# Self-energy of the 2s electron in W$^{71+}$: response to screening and regulator

A bound electron shifts its energy by emitting and reabsorbing a photon. How do the pieces of this self-energy respond when the screening or the regulator changes?

## Model

Take one loop, Feynman gauge, metric $(+,-,-,-)$ and $\hbar=c=m=1$, with electron mass $m$ and fine-structure constant $\alpha$. The point nucleus has $Z$ = 74. The two 1s electrons supply a local potential $\sigma\alpha/r$, with an assumed $\sigma$ = 1. The potential energy and 2s Dirac energy are

$$V=-\frac zr,\quad z=(Z-\sigma)\alpha,\quad E=\sqrt{\frac{1+s}2},\quad s=\sqrt{1-z^2}.$$

## Why the divergences cancel

With the free Dirac Hamiltonian $H_0$, define the propagators $G_0=(\omega-H_0)^{-1}$ and $G=(\omega-H_0-V)^{-1}$. Inserting $G=G_0+GVG_0$ into $G=G_0+G_0VG$ gives

$$G=G_0+G_0VG_0+G_0VGVG_0.$$

The self-energy, linear in $G$, splits into zero-, one- and many-potential terms. Each additional propagator lowers the ultraviolet degree of divergence by one, starting from one, so the last term converges.

In $4-2\epsilon$ dimensions with regulator scale $\mu$, put $\Delta=1/\epsilon-\gamma_E+\ln4\pi\mu^2$ ($\gamma_E$ is Euler's constant) and $\rho=1-p^2$ for four-momentum $p$. As $\epsilon\to0$ the free loop is

$$\Sigma=\frac\alpha{4\pi}\int_0^1dx\,[4-2\epsilon-(2-2\epsilon)x\,\gamma\cdot p]\,\{\Delta-\ln[(1-x)(1-x+x\rho)]\}$$

$$=\delta m-\frac\alpha{4\pi}\Delta(\gamma\cdot p-1)+\Sigma_R,\qquad\Sigma_R=\frac\alpha{4\pi}(a+b\,\gamma\cdot p),$$

$$a=2\left(1+\frac{2\rho\ln\rho}{1-\rho}\right),\qquad b=-\frac{2-\rho}{1-\rho}\left(1+\frac{\rho\ln\rho}{1-\rho}\right).$$

Mass renormalisation removes $\delta m=\alpha(3\Delta+4)/4\pi$.

The one-potential vertex $\Lambda^0$ diverges logarithmically, so its pole is independent of momentum. The Ward identity $\Lambda^0(p,p)=-\partial\Sigma/\partial p_0$ fixes it at $\alpha\Delta\gamma^0/4\pi$. With the Dirac equation $(\gamma\cdot p-1)\psi=\gamma^0V\psi$, the zero- and one-potential poles become $-C\Delta$ and $+C\Delta$, which cancel. By the Hellmann–Feynman theorem,

$$C=\frac\alpha{4\pi}\langle V\rangle=\frac\alpha{4\pi}z\frac{dE}{dz}=-\frac\alpha{4\pi}\frac{z^2}{4sE}.$$

The finite zero-potential part, one contribution to the level shift, is $S=\langle\gamma^0\Sigma_R\rangle$ at $p_0=E$.

## Predict first

1. **Raise $\sigma$ to 2.** Then $z^2$ falls by 2.72%. Because $sE$ grows, the negative $C$ shrinks by a larger fraction. For small $z$, $\rho$ is of order $z^2$ and $a+b\approx2\rho\ln\rho$, so $S$ varies as $z^2\ln z^2$. This suggests a negative $S$ that shrinks by a smaller fraction.
2. **Remove the screening.** Now $z^2$ rises by 2.76%. Expect $|C|$ to grow by more and $|S|$ by less.
3. **Double $\mu$.** $\Delta$ rises by $\ln4$. The zero-potential term rises by $|C|\ln4$ and the one-potential term falls equally.
4. **Double $\mu$ with screening omitted from the vertex alone.** That pole is multiplied by $Z/(Z-\sigma)$, leaving $C\Delta\,\sigma/(Z-\sigma)$ uncancelled. The sum falls.

## Then calculate

With $\lambda=\sqrt{1-E^2}$ and $w=\lambda/(2E-1)$, the unnormalised upper and lower radial functions are

$$g=\sqrt{1+E}\,r^{s-1}e^{-\lambda r}(E-wr),\qquad f=-\sqrt{1-E}\,r^{s-1}e^{-\lambda r}(E+1-wr).$$

Their spherical Bessel transforms are $u=k\int_0^\infty r^2j_0(kr)g\,dr$ and $v=k\int_0^\infty r^2j_1(kr)f\,dr$. With $\rho=\lambda^2+k^2$,

$$S=\frac\alpha{4\pi}\,\frac{\int_0^\infty\{a(u^2-v^2)+b[E(u^2+v^2)+2kuv]\}\,dk}{\int_0^\infty(u^2+v^2)\,dk}.$$

Numerical integration gives the model's values:

| $\sigma$ | $C$ (eV) | Change in magnitude (%) | $S$ (eV) | Change in magnitude (%) |
|---|---|---|---|---|
| 1 | −25.89 | reference | −178.7 | reference |
| 2 | −25.02 | −3.36 | −175.2 | −1.95 |
| 0 | −26.78 | 3.45 | −182.2 | 1.97 |

Both screening predictions hold. Change 3 moves the zero-potential term by 35.9 eV and the one-potential term by −35.9 eV, leaving the sum unchanged. Change 4 moves the sum by −0.492 eV, and a $1/\epsilon$ pole survives. Using the same $V$ in wave function and vertex removes both the drift and the pole.

The two screening predictions compare $|C|$ and $|S|$ with $z^2$, so the figure shows the percentage change of each from its value at $\sigma$ = 1, with $Z$ = 74 held fixed. The curve for $|C|$ is steeper than that for $z^2$, while the points for $|S|$, taken from the table, lie closer to zero. Whether screening is added or removed, the pole coefficient responds more strongly than $z^2$ and the finite zero-potential part less strongly.

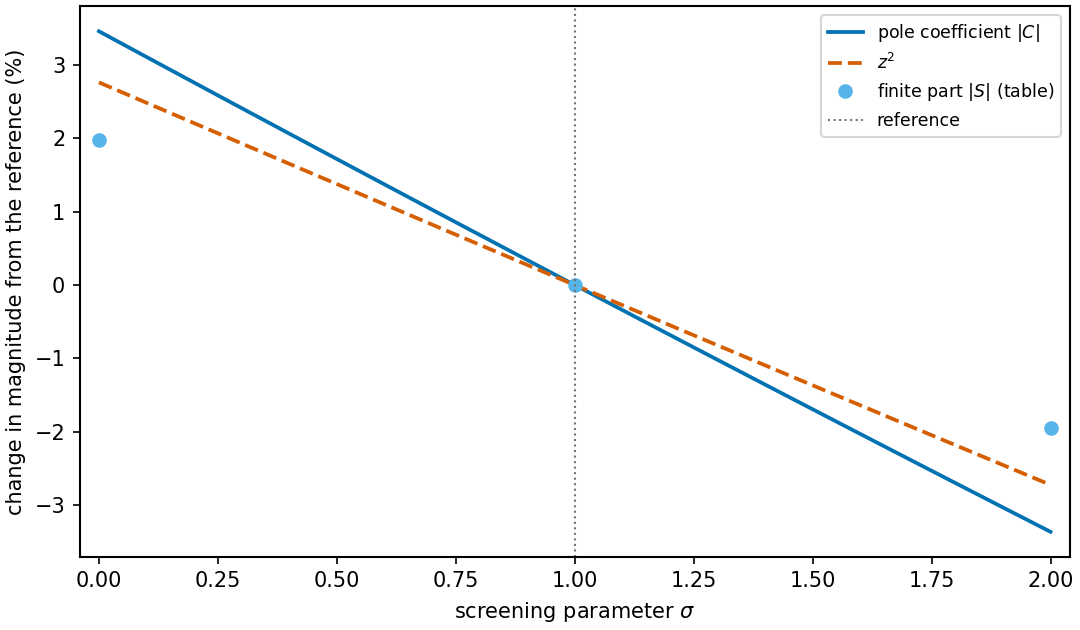

